How does the thermal moment in paramagnetic Cr respond if I change one thing at a time?

I am modelling a paramagnetic Cr contact layer with independent sites. Each site has a moment of size m, in units of μB, and an energy E(m) = a m², with an assumed, temperature-independent a = 100 meV. At T = 600 K I average with the weight m² exp(−E/kT) dm. What happens to ⟨m²⟩ and to the heat capacity per site if I (1) heat to 900 K, (2) raise a to 125 meV, (3) use the flat measure dm, or (4) add a term b m⁴ with b = 20 meV? Can I see the signs before calculating?

ANSWER

Yes. Write the measure as m^(d−1) dm with m from 0 to ∞. A vector moment has d = 3, and the flat measure has d = 1.

Signs first

Multiplying a probability density by a factor that grows with m shifts weight to larger m and raises ⟨m²⟩. A factor that falls with m lowers it.

(1) Heating to T′ multiplies the weight by exp[E/kT − E/kT′], which grows with m: up.
(2) Raising a by Δa multiplies it by exp(−Δa m²/kT): down.
(3) Going from d = 3 to d = 1 multiplies it by 1/m²: down.
(4) The quartic term multiplies it by exp(−b m⁴/kT): down.

The sizes

Differentiate m^d exp(−E/kT):

d/dm [m^d exp(−E/kT)] = [d − (m/kT) dE/dm] m^(d−1) exp(−E/kT)

For a, d > 0 and b ≥ 0 the bracketed function on the left vanishes at m = 0 and at m → ∞, so the right side integrates to zero:

⟨m dE/dm⟩ = d kT

For E = a m², m dE/dm = 2E. Hence

⟨m²⟩ = d kT/(2a), ⟨E⟩ = d kT/2, C = d⟨E⟩/dT = d k/2

Your starting point has ⟨m²⟩ = 0.776 and C = 3k/2.

(1) ⟨m²⟩ rises to 1.16, a factor of 1.50. C stays at 3k/2.
(2) ⟨m²⟩ falls to 0.620, a factor of 0.800. C stays at 3k/2, because a cancels from ⟨E⟩.
(3) ⟨m²⟩ falls to one third, 0.259. C falls to k/2.
(4) The identity now reads 2a⟨m²⟩ + 4b⟨m⁴⟩ = 3kT. It does not fix ⟨m²⟩ alone; numerical integration gives 0.573, a factor of 0.739. Since ⟨E⟩ = 3kT/2 − b⟨m⁴⟩, and heating raises ⟨m⁴⟩ by the same sign argument, C must drop below 3k/2. It becomes 1.19 k.

Changes (1) to (4) are shown here as ⟨m²⟩ against temperature, with a = 100 meV except in (2), where a = 125 meV, and with b = 20 meV in (4) only. Heating follows the starting curve upwards from the first vertical line to the second, while each of the other three changes puts ⟨m²⟩ below that curve at every temperature shown. The quartic curve bends away from the straight line of the starting model as T rises, and crosses from above the curve for larger a to below it.

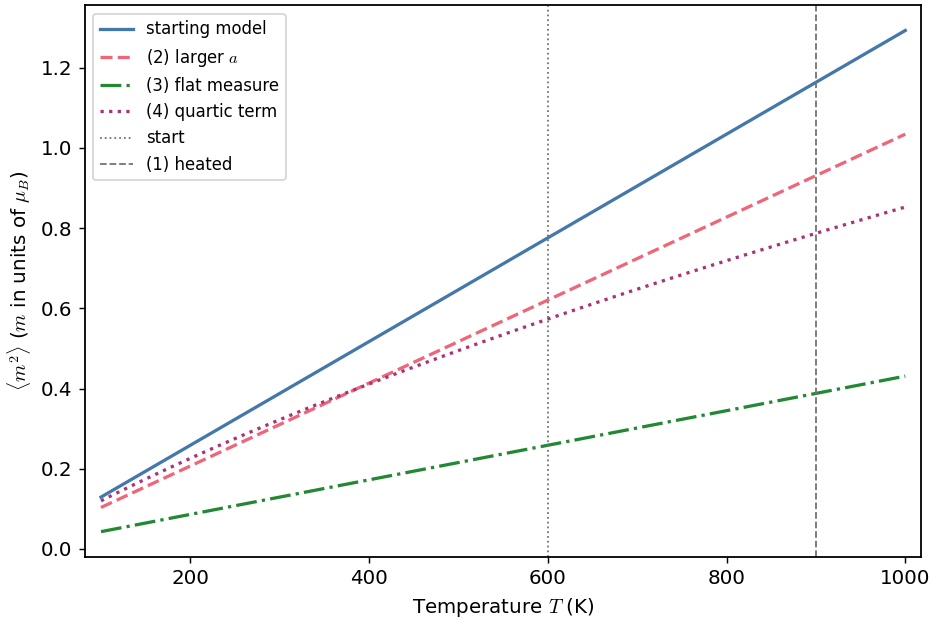

What about an effective entropy?

Because m^(d−1) dm = m^d d(ln m), the most probable ln m minimises

F(m) = E(m) − T S(m), with S(m) = d k ln m

The minimum m* obeys m dE/dm = d kT. For E = a m² this gives m*² = ⟨m²⟩, so m* is the root-mean-square moment: 0.881 μB at your starting point.

With the quartic term and d = 3,

m*² = [−a + √(a² + 12 b kT)]/(4b) = 0.621

This lies above the average 0.573. The reason is that 2a x + 4b x² is convex in x = m², so its value at ⟨x⟩ is below its average, 3kT, which is its value at m*². In case (4), then, minimising F overestimates ⟨m²⟩ by a factor of 1.08.